Dear colleague,

A plate held at half the supply voltage gives your cell capacitor the smallest worst-case dielectric voltage. For storage levels $0$ and $V_{DD}$ this voltage is $V_{DD}/2$, and both states then hold the same field energy $CV_{DD}^2/8$. At a fixed field limit, the whole stack can be half as thick as with a grounded plate. I derive these statements for a layered dielectric, since yours is one, and then apply them to a model of your stack.

\paragraph{Premises and conventions.}
All potentials are measured from ground. The storage electrode is at $V_s$, which equals $0$ in one state and $V_{DD}>0$ in the other. The plate is at a potential $V_P$ that is the same for both states and may be any real number. The voltage across the dielectric is
\begin{equation}
V=V_s-V_P ,
\label{eq:V}
\end{equation}
counted positive when the storage electrode is the higher one.

The capacitor is planar with area $A$, and fringing fields are left out. Its dielectric consists of layers $i=1,\dots,n$ with thickness $t_i$ and constant relative permittivity $\varepsilon_i$. There is no charge inside the layers or at the interfaces between them. The two electrodes have equal work functions, so that $V$ is also the drop of electrostatic potential; I lift this premise further down. Layer $i$ tolerates a field of magnitude up to $F_i$, for either sign of the field and independently of thickness.

\paragraph{How the voltage divides among the layers.}
Let the normal coordinate run from the storage electrode to the plate. Without charge in the dielectric, Gauss's law makes the displacement $D$ the same in all layers, so the field in layer $i$ is $E_i=D/(\varepsilon_0\varepsilon_i)$. The potential drop is the sum of the drops in the layers:
\begin{equation}
V=\sum_i E_i t_i=\frac{D}{\varepsilon_0}\,S,\qquad S=\sum_i\frac{t_i}{\varepsilon_i}.
\label{eq:S}
\end{equation}
Eliminating $D$ gives
\begin{equation}
E_i=\frac{V}{\varepsilon_i S}.
\label{eq:Ei}
\end{equation}
The charge on the storage electrode is $Q=AD$, hence
\begin{equation}
Q=CV,\qquad C=\frac{\varepsilon_0A}{S}.
\label{eq:C}
\end{equation}
By \eqref{eq:Ei}, the field magnitude in each layer is proportional to $|V|$, with a factor that does not contain $V_P$. A plate voltage that minimises the largest $|V|$ therefore minimises the largest field in every layer at once. The problem has been reduced to one number, the total voltage.

\paragraph{The minimax problem.}
In the two states the voltage is $-V_P$ and $V_{DD}-V_P$. The quantity to be minimised is
\begin{equation}
M(V_P)=\max\bigl(|V_P|,\;|V_{DD}-V_P|\bigr).
\label{eq:M}
\end{equation}
A lower bound follows from the triangle inequality:
\begin{equation}
V_{DD}=\bigl|V_P+(V_{DD}-V_P)\bigr|\le |V_P|+|V_{DD}-V_P|\le 2M(V_P).
\label{eq:bound}
\end{equation}
Thus $M\ge V_{DD}/2$ for every plate voltage. At $V_P=V_{DD}/2$ both entries of \eqref{eq:M} equal $V_{DD}/2$, so the bound is attained.

To see that no other plate voltage attains it, and what a deviation costs, write $V_P=V_{DD}/2+u$. The two magnitudes become $|V_{DD}/2+u|$ and $|V_{DD}/2-u|$. Neither exceeds $V_{DD}/2+|u|$, by the triangle inequality. The first equals this value when $u\ge0$, and the second equals it when $u\le0$. Therefore
\begin{equation}
M(V_P)=\frac{V_{DD}}{2}+\left|V_P-\frac{V_{DD}}{2}\right| .
\label{eq:Mexact}
\end{equation}
The minimum is $V_{DD}/2$ and its position $V_P=V_{DD}/2$ is unique. Each millivolt of deviation, in either direction, adds one millivolt to the worst-case voltage. For a grounded plate \eqref{eq:Mexact} gives $M(0)=V_{DD}$, and for a plate at the supply it gives the same value.

Which plate voltage makes the larger of the two dielectric voltages as small as possible? The figure shows $|V|$ in each state against $V_P$, both in units of $V_{DD}$; the upper of the two curves at each $V_P$ is $M$. It touches the lower bound only where the curves cross, at $V_P=V_{DD}/2$, and rises equally steeply on both sides.

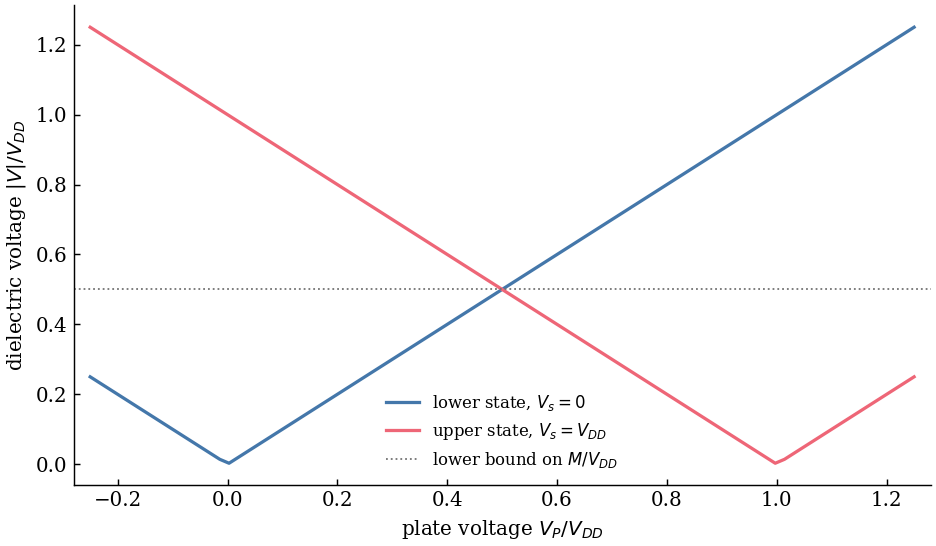

The result also covers a storage node that is between its two levels, for instance while it is being written. Put $V_s=\lambda V_{DD}$ with $0\le\lambda\le1$. Then
\begin{equation}
|V_s-V_P|=\bigl|(1-\lambda)(-V_P)+\lambda(V_{DD}-V_P)\bigr|\le M(V_P),
\label{eq:between}
\end{equation}
because a weighted mean of two numbers has a magnitude no larger than the larger of their magnitudes. The intermediate voltages add no new worst case.

\paragraph{Field energy of the two states.}
The energy density in layer $i$ is $E_iD/2$. Summing over the layers and using \eqref{eq:S} and \eqref{eq:C}, I get
\begin{equation}
U=\frac{A D}{2}\sum_iE_it_i=\frac{QV}{2}=\frac{CV^2}{2}.
\label{eq:U}
\end{equation}
This is the energy of the field in the dielectric; work done by the voltage sources is not part of it. For the two states,
\begin{equation}
U_0=\frac{C V_P^2}{2},\qquad U_1=\frac{C(V_{DD}-V_P)^2}{2},
\label{eq:U01}
\end{equation}
and their difference is
\begin{equation}
U_1-U_0=\frac{C V_{DD}}{2}\,(V_{DD}-2V_P).
\label{eq:dU}
\end{equation}
It vanishes if and only if $V_P=V_{DD}/2$, and there
\begin{equation}
U_0=U_1=\frac{C V_{DD}^2}{8}.
\label{eq:U8}
\end{equation}
The larger of the two energies is $CM^2/2$. It grows with $M$, so the half-supply plate minimises it as well. With a grounded plate the energies are $0$ and $CV_{DD}^2/2$.

The mean energy obeys a different rule. If a cell stores the upper level with probability $p$, completing the square gives
\begin{equation}
(1-p)U_0+pU_1=\frac C2\left[(V_P-pV_{DD})^2+p(1-p)V_{DD}^2\right].
\label{eq:mean}
\end{equation}
The mean is smallest at $V_P=pV_{DD}$, which depends on the stored data. The minimax plate voltage does not contain $p$, and the two choices coincide for $p=1/2$.

\paragraph{The read signal does not depend on the plate voltage.}
You may ask whether the lower dielectric voltage costs signal. Let the bit line have capacitance $C_B$ to conductors at a fixed potential $V_X$, and let it float at $V_B$ before the cell is opened. The access transistor then connects it to the storage node until both reach a common potential $V_f$, with the plate held at $V_P$. I assume that no charge is lost or injected. Charge conservation reads
\begin{equation}
C(V_f-V_P)+C_B(V_f-V_X)=C(V_s-V_P)+C_B(V_B-V_X).
\label{eq:share}
\end{equation}
The terms with $V_P$ and $V_X$ cancel, which leaves
\begin{equation}
V_f-V_B=\frac{C}{C+C_B}\,(V_s-V_B).
\label{eq:signal}
\end{equation}
The bit-line voltages for the two states differ by $CV_{DD}/(C+C_B)$, whatever the plate voltage. Likewise, the stored charges differ by
\begin{equation}
\Delta Q=C(V_{DD}-V_P)-C(-V_P)=CV_{DD}.
\label{eq:dQ}
\end{equation}
Moving the plate to half the supply shifts both stored charges by the same amount and leaves their difference alone.

\paragraph{The thickness at a fixed field limit.}
The stack is admissible if $|E_i|\le F_i$ in every layer and in both states. With \eqref{eq:Ei} this means $M\le\varepsilon_iF_iS$ for all $i$, or
\begin{equation}
S\ge\frac{M(V_P)}{\min_i(\varepsilon_iF_i)} .
\label{eq:Smin}
\end{equation}
The layer with the smallest product $\varepsilon_iF_i$ sets the limit. The smallest admissible $S$ is proportional to $M$, so it is half as large at $V_P=V_{DD}/2$ as at $V_P=0$.

To turn this into a statement about thickness, I keep the proportions of the stack fixed: $t_i=f_it$ with total thickness $t$ and $\sum_if_i=1$. Define the permittivity $\varepsilon_m$ of the whole stack by
\begin{equation}
\frac1{\varepsilon_m}=\sum_i\frac{f_i}{\varepsilon_i},
\qquad\text{so that}\qquad S=\frac{t}{\varepsilon_m}.
\label{eq:em}
\end{equation}
The smallest admissible thickness is then
\begin{equation}
t_{\min}(V_P)=\frac{M(V_P)}{F_m},\qquad F_m=\frac{\min_i(\varepsilon_iF_i)}{\varepsilon_m},
\label{eq:tmin}
\end{equation}
where $F_m$ is the limit on the mean field $|V|/t$. From \eqref{eq:Mexact},
\begin{equation}
\frac{t_{\min}(V_{DD}/2)}{t_{\min}(0)}=\frac{V_{DD}/2}{V_{DD}}=\frac12 .
\label{eq:half}
\end{equation}
The factor applies to all layers together.

At fixed area, $C=\varepsilon_0\varepsilon_mA/t$. Let $C_g$ be the capacitance of the thinnest admissible stack with a grounded plate. The thinnest stack with a half-supply plate has capacitance $2C_g$, and by \eqref{eq:dQ} it has twice the charge difference. Its field energy in either state is
\begin{equation}
\frac{(2C_g)V_{DD}^2}{8}=\frac{C_gV_{DD}^2}{4},
\label{eq:Uthin}
\end{equation}
which is half the energy $C_gV_{DD}^2/2$ of the upper state with a grounded plate. This agrees with the geometry: each layer has the same field magnitude in the two cases, hence the same energy density, and the volume is halved.

\paragraph{Two premises lifted.}
First, let the electrodes have different work functions. The electrostatic drop becomes $V=V_s-V_P-V_b$ with a constant offset $V_b$ that is the same in both states. The sum $V_P+V_b$ now stands wherever $V_P$ stood in \eqref{eq:M}, and \eqref{eq:Mexact} turns into
\begin{equation}
M=\frac{V_{DD}}2+\left|V_P+V_b-\frac{V_{DD}}2\right| .
\label{eq:offset}
\end{equation}
The best plate voltage is $V_{DD}/2-V_b$, with the same minimum $V_{DD}/2$. A plate left at $V_{DD}/2$ carries a worst-case voltage of $V_{DD}/2+|V_b|$.

Second, with $V_b=0$ again, let the limit on the mean field depend on polarity: $F_+$ for $V>0$ and $F_-$ for $V<0$, both positive. Any admissible thickness satisfies
\begin{equation}
V_{DD}-V_P\le F_+t,\qquad V_P\le F_-t .
\label{eq:pol}
\end{equation}
Adding the two inequalities removes $V_P$ and gives $t\ge V_{DD}/(F_++F_-)$. Equality requires equality in both parts of \eqref{eq:pol}, which fixes
\begin{equation}
V_P=\frac{F_-}{F_++F_-}\,V_{DD},\qquad t_{\min}=\frac{V_{DD}}{F_++F_-}.
\label{eq:asym}
\end{equation}
This plate voltage lies between $0$ and $V_{DD}$, so the upper state has $V>0$ and the lower one $V<0$. The conditions \eqref{eq:pol} are then also sufficient, and the bound is attained. For $F_+=F_-$ the half-supply plate returns. If the two limits differ, the plate should move so that the polarity with the higher limit takes the larger voltage.

\paragraph{Your stack at 1.1~V.}
I represent ZrO$_2$/Al$_2$O$_3$/ZrO$_2$ by a symmetric three-layer model, with all premises of the opening list in force. The following parameters are assumed, and the results are those of the model rather than of your films. The outer layers have relative permittivity 36 and field limit 1.2~MV/cm; the middle layer has 9 and 4~MV/cm. Each outer layer takes a fraction 0.45 of the total thickness and the middle layer a fraction 0.1. The electrode area is 0.2~$\mu$m$^2$.

The products $\varepsilon_iF_i$ are 43.2~MV/cm for the outer layers and 36~MV/cm for the middle one, so the middle layer sets the limit. Equation \eqref{eq:em} gives $\varepsilon_m=$~27.7, and \eqref{eq:tmin} gives $F_m=$~1.30~MV/cm. The thinnest admissible stacks for the two plate voltages compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $V_P=V_{DD}/2$ & $V_P=0$\\
\hline
largest $|V|$ (V) & 0.550 & 1.1\\
total thickness (nm) & 4.23 & 8.46\\
middle layer (nm) & 0.423 & 0.846\\
capacitance (fF) & 11.6 & 5.80\\
charge difference $\Delta Q$ (fC) & 12.8 & 6.38\\
field energy, lower state (fJ) & 1.75 & 0\\
field energy, upper state (fJ) & 1.75 & 3.51\\
\hline
\end{tabular}
\end{center}

In both columns the middle layer reaches its limit in the worst state, while the outer layers carry 1~MV/cm. If the plate supply is off by an assumed 0.05~V in either direction, \eqref{eq:Mexact} and \eqref{eq:tmin} raise the required thickness for the half-supply design from 4.23~nm to 4.62~nm.